# The Wilson number: limits and scaling of the Kondo susceptibility

## Dimensional analysis

A spin 1/2 couples to one smooth band of half-width $D$, symmetric about the Fermi level:

$$H=\sum_{k\sigma}\epsilon_k c^\dagger_{k\sigma}c_{k\sigma}+J\,\mathbf S\cdot\mathbf s-h\,(S_z+s_z^{\rm tot}),\qquad h=g\mu_BB .$$

Here $\mathbf s$ is the conduction spin at the impurity site and $\mathbf s^{\rm tot}$ the total conduction spin. With $\rho$ the Fermi-level density of states per site and spin, the coupling is $j=\rho J>0$. Set $\hbar=k_B=1$. The impurity contribution $F$ to the free energy gives $M=-\partial F/\partial h$ and the zero-field susceptibility $\chi=\partial M/\partial h$. Euler's constant is $C$.

By dimensions, $T\chi$ depends on $T/D$ and $j$. Our premise is the scaling limit: $j\to0$ and $D\to\infty$ with one energy $T_K$ held fixed. Then $T\chi$ is a function of $T/T_K$, and a finite $\chi(0)$ must equal $w/(4T_K)$ with a pure number $w$, the Wilson number.

**Predict.** Can $w$ be computed before a convention for $T_K$ is chosen?

It cannot, because $T_K\to\lambda T_K$ multiplies $w$ by $\lambda$. With $L=\ln(T/T_K)$, the same change turns $1/L$ into $1/L+\ln\lambda/L^2+\dots$ We therefore fix $T_K$ by requiring that no pure $1/L^2$ term appear in the high-temperature expansion, whose form is derived below:

$$4T\chi=1-\frac1L-\frac{\ln L}{2L^2}+O\!\left(\frac{\ln^2L}{L^3}\right).\tag{1}$$

## Small coupling

Write $\beta=1/T$ and $m=\tfrac12\tanh(\beta h/2)$. At $J=0$ and $T,h\ll D$ we have $\langle s_z\rangle=\rho h/2$. In imaginary time $\tau$, each component of $\mathbf s$ has the connected correlator $\tfrac12\rho^2K^2$, and $\langle\mathbf S(\tau)\cdot\mathbf S(0)\rangle=\tfrac14+\tfrac12R$, where

$$K=\frac{\pi T}{\sin\pi T\tau},\qquad R=\frac{\cosh[h(\beta/2-\tau)]}{\cosh(\beta h/2)} .$$

The cumulant expansion to second order gives, apart from terms independent of $h$,

$$F=-T\ln\left(2\cosh\frac{\beta h}{2}\right)+\frac j2hm-\frac{j^2\beta h^2}{8}\left(\frac14-m^2\right)+\frac{j^2}{8}\int_{\tau_c}^{\beta-\tau_c}K^2(1-R)\,d\tau .\tag{2}$$

Times within about $1/D$ of either end add a term proportional to $j^2hm$, with a coefficient set by the band shape. Since $1-R\simeq2hm\tau$ at small $\tau$, this term is absorbed in the choice of $\tau_c\sim1/D$, the same for all $T$ and $h$.

**Predict.** The integral diverges logarithmically as $\tau_c\to0$. What cuts off the logarithm at long times?

The larger of $T$ and $h$ does. For $h\ll T$, $1-R\simeq h^2\tau(\beta-\tau)/2$. Put $x=T\tau$ and $\varepsilon=T\tau_c\ll1$, and integrate by parts twice:

$$\int_\varepsilon^{1-\varepsilon}\frac{\pi^2x(1-x)}{\sin^2\pi x}\,dx\simeq2\ln\frac{e}{2\pi\varepsilon}.$$

The third term of (2) adds $j^2/4$ to $4T\chi$, so the deficit from Curie's law is

$$y_T\equiv1-4T\chi=j+j^2\ln\frac{\Lambda_T}{T},\qquad\Lambda_T=\frac{e^{3/4}}{2\pi\tau_c}.$$

For $T\to0$ at fixed $h>0$ the third term vanishes, and the last becomes $\tfrac14j^2\int_{\tau_c}^\infty(1-e^{-h\tau})\,d\tau/\tau^2$. For $h\tau_c\ll1$ its field derivative is $-\tfrac14j^2(C+\ln h\tau_c)$. The deficit from saturation is

$$y_h\equiv2-4M=j+j^2\ln\frac{\Lambda_h}{h},\qquad\Lambda_h=\frac{e^{-C}}{\tau_c}.$$

## High temperature and high field

Each deficit is a running coupling $y(E)$, with $E=T$ or $h$. For $y\ll1$ it obeys the two-loop Kondo scaling equation

$$\frac{dy}{d\ln E}=-y^2+\frac{y^3}{2}+O(y^4),$$

whose two coefficients are unchanged by a redefinition $y\to y+ay^2$. Integration introduces a constant energy $E_0$:

$$E_0=E\sqrt y\,e^{-1/y}\,[1+O(y)].\tag{3}$$

Solving for $y$ with $L=\ln(E/E_0)$ gives $y=1/L+\ln L/(2L^2)+O(\ln^2L/L^3)$, without a pure $1/L^2$ term. For $E=T$ this is (1), so $E_0=T_K$. For $E=h$, call the constant $T_h$.

**Predict.** Which combination of $T_K$ and $T_h$ is free of both $j$ and $\tau_c$?

Their ratio is. Inserting $1/y=1/j-\ln(\Lambda/E)+O(j)$ into (3) gives $E_0=\Lambda\sqrt j\,e^{-1/j}[1+O(j)]$. In the scaling limit, therefore,

$$\frac{T_K}{T_h}=\frac{\Lambda_T}{\Lambda_h}=\frac{e^{C+3/4}}{2\pi}.\tag{4}$$

## From high field to low field

Take as given the Bethe-ansatz solution of Andrei and Wiegmann for this model at $T=0$ in the scaling limit. It contains one energy $T_1$. With $\ell=\ln(h/T_1)$,

$$M=\frac1{2\sqrt\pi}\sum_{n=0}^\infty\frac{(-1)^n}{n!\,(n+\frac12)}\left(\frac{n+\frac12}{e}\right)^{n+1/2}\left(\frac h{T_1}\right)^{2n+1},\qquad h\le T_1,$$

$$M=\frac12-\frac1{2\pi^{3/2}}\int_0^\infty\frac{\sin\pi t}{t}\,\Gamma\!\left(t+\tfrac12\right)\left(\frac et\right)^te^{-2\ell t}\,dt,\qquad h\ge T_1 .$$

The two forms meet at $h=T_1$, where $M$ is 0.192. The first term of the series gives $\chi(0)=1/(\sqrt{2\pi e}\,T_1)$.

**Predict.** Is $T_1$ equal to $T_h$? Look for a pure $1/\ell^2$ term.

At large $\ell$ the exponential selects small $t$, where its prefactor is $\pi^{3/2}[1+t(1-C-2\ln2-\ln t)+\dots]$. Using $\int_0^\infty t\ln t\,e^{-2\ell t}dt=(1-C-\ln2\ell)/(4\ell^2)$, we find

$$y_h=\frac1\ell+\frac{\ln\ell}{2\ell^2}-\frac{\ln2}{2\ell^2}+\dots$$

The last term disappears on changing to the variable $\ell+\tfrac12\ln2$. Hence $T_h=T_1/\sqrt2$ and $\chi(0)=1/(2\sqrt{\pi e}\,T_h)$. Combining this with (4) and restoring units gives the induced moment per unit $B$:

$$\boxed{\chi(0)=w\,\frac{(g\mu_B)^2}{4k_BT_K},\qquad w=\frac{e^{C+1/4}}{\pi^{3/2}}}$$

Numerically, $w$ is 0.4107.

## Low field and low temperature

Return to reduced units and define $T_L=T_K/w=1/[4\chi(0)]$, so that $T_1^2=8T_L^2/(\pi e)$. The first two terms of the series give

$$M=\frac h{4T_L}\left[1-\frac{\sqrt3\,\pi}{16}\left(\frac h{T_L}\right)^2+\dots\right].$$

For $T\ll T_K$ we use Nozières' Fermi-liquid relation (Wilson ratio 2), which holds at each field when the impurity charge susceptibility vanishes. The impurity specific heat is then $\gamma T$, with $\gamma(h)=(2\pi^2/3)\,\partial M/\partial h$ evaluated at $T=0$.

**Predict.** Does warming from $T=0$ raise or lower $\chi$?

Differentiate $F(T,h)=F(0,h)-\gamma(h)T^2/2$ twice with respect to $h$. The shift of $\chi$ is $(\pi^2T^2/3)\,\partial^3M/\partial h^3$ at $h=0$, which is negative:

$$\chi(T)=\frac1{4T_L}\left[1-\frac{\sqrt3\,\pi^3}{8}\left(\frac T{T_L}\right)^2+\dots\right].$$

## Where the crossovers lie

Define each crossover as the intersection of the leading asymptotes.

- **Temperature.** Curie's law $1/(4T)$ meets $\chi(0)$ at $T^*=T_L$, which is 2.43 $T_K$. The $T^2$ correction reaches one tenth of the leading term at 0.297 $T_K$.
- **Field.** The line $\chi(0)h$ meets saturation, $M=1/2$, at $h^*=2T_L$, which is 4.87 $T_K$. There the integral gives a fraction 0.557 of saturation. The $h^2$ correction reaches one tenth of the leading term at 1.32 $T_K$.

On the hot side the approach is logarithmic: by (3) without its $O(y)$ term, the Curie deficit falls to one tenth at 7.0 × 10⁴ $T_K$.

The plot below shows the same slow approach in the field: $M$ at $T=0$ against $h/T_K$ on a logarithmic axis, from the series below $T_1$ = 2.36 $T_K$ and from the integral above it. At low field $M$ follows $\chi(0)h$, but at $h^*$, where the two leading asymptotes meet, it has reached only a fraction 0.557 of saturation. The remaining deficit closes logarithmically and is still plain to see two decades higher in field.

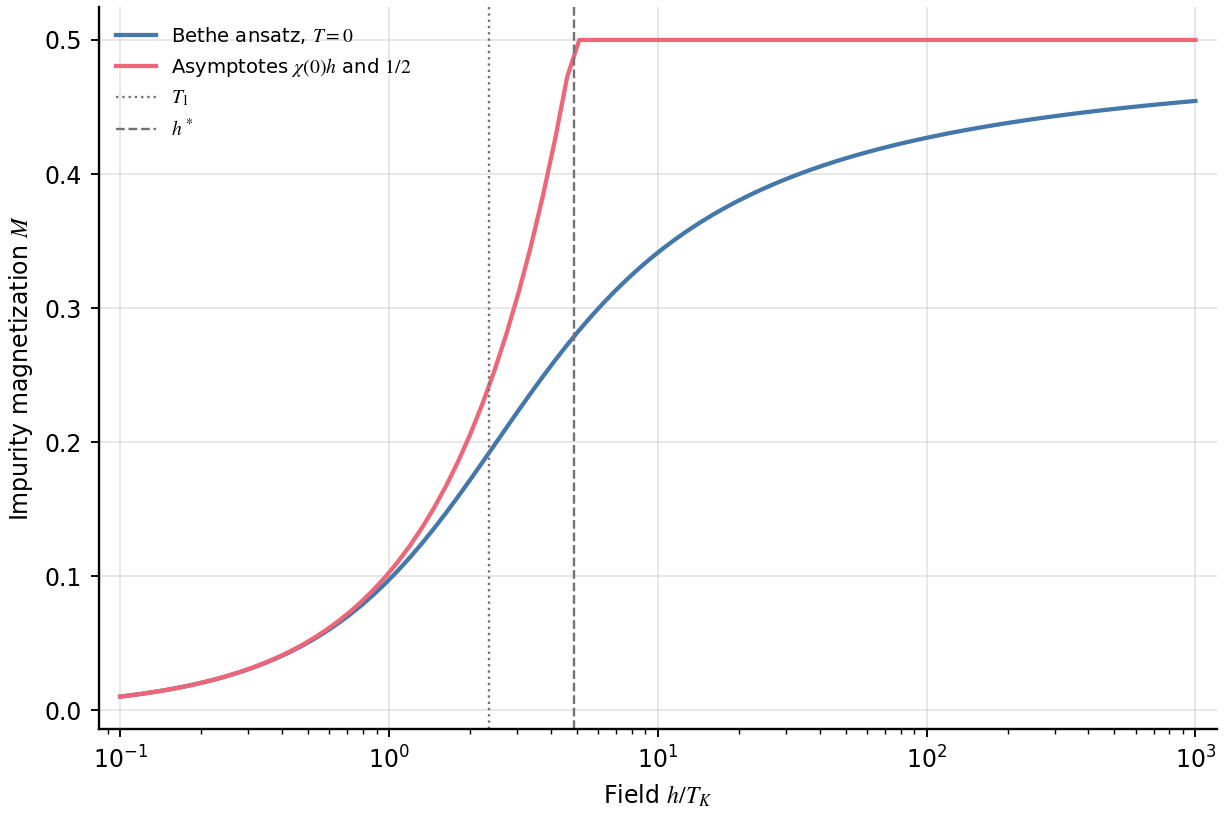

## Numbers for an impurity in a metal line

As a model for an iron atom in a copper line, assume spin 1/2, one band, the scaling limit and $g$ = 2. The results belong to this model and are not properties of the real alloy. Suppose a reading at 300 K gives $4T\chi$ = 0.75, so that $y_T$ = 0.25. Equation (3) without its $O(y)$ term yields $T_K$, and $w$ then yields the low-temperature quantities.

| Quantity | Model value |
|---|---|
| Susceptibility at the reading | 0.00168 $\mu_B$ per tesla |
| $T_K$ | 2.75 K |
| $\chi(0)$ | 0.100 $\mu_B$ per tesla |
| Crossover temperature $T^*$ | 6.69 K |
| Crossover field $B^*=2k_BT_L/(g\mu_B)$ | 9.96 T |

**Predict.** Would the shorter formula $4T\chi=1-1/L$ give the same $T_K$ if the reading were taken at a high enough temperature?

It would not. It omits $\sqrt y$ from (3), and so overestimates $T_K$ by the factor $y^{-1/2}$, which grows as $y\to0$. Here it gives 5.49 K.

Finally, the leading form of (3) gives $\partial\ln T_K/\partial y=1/y^2+1/(2y)$ at fixed $T$, here 18. To first order, raising the reading by 1 percent lowers $T_K$, and raises the predicted $\chi(0)$, by 14 percent.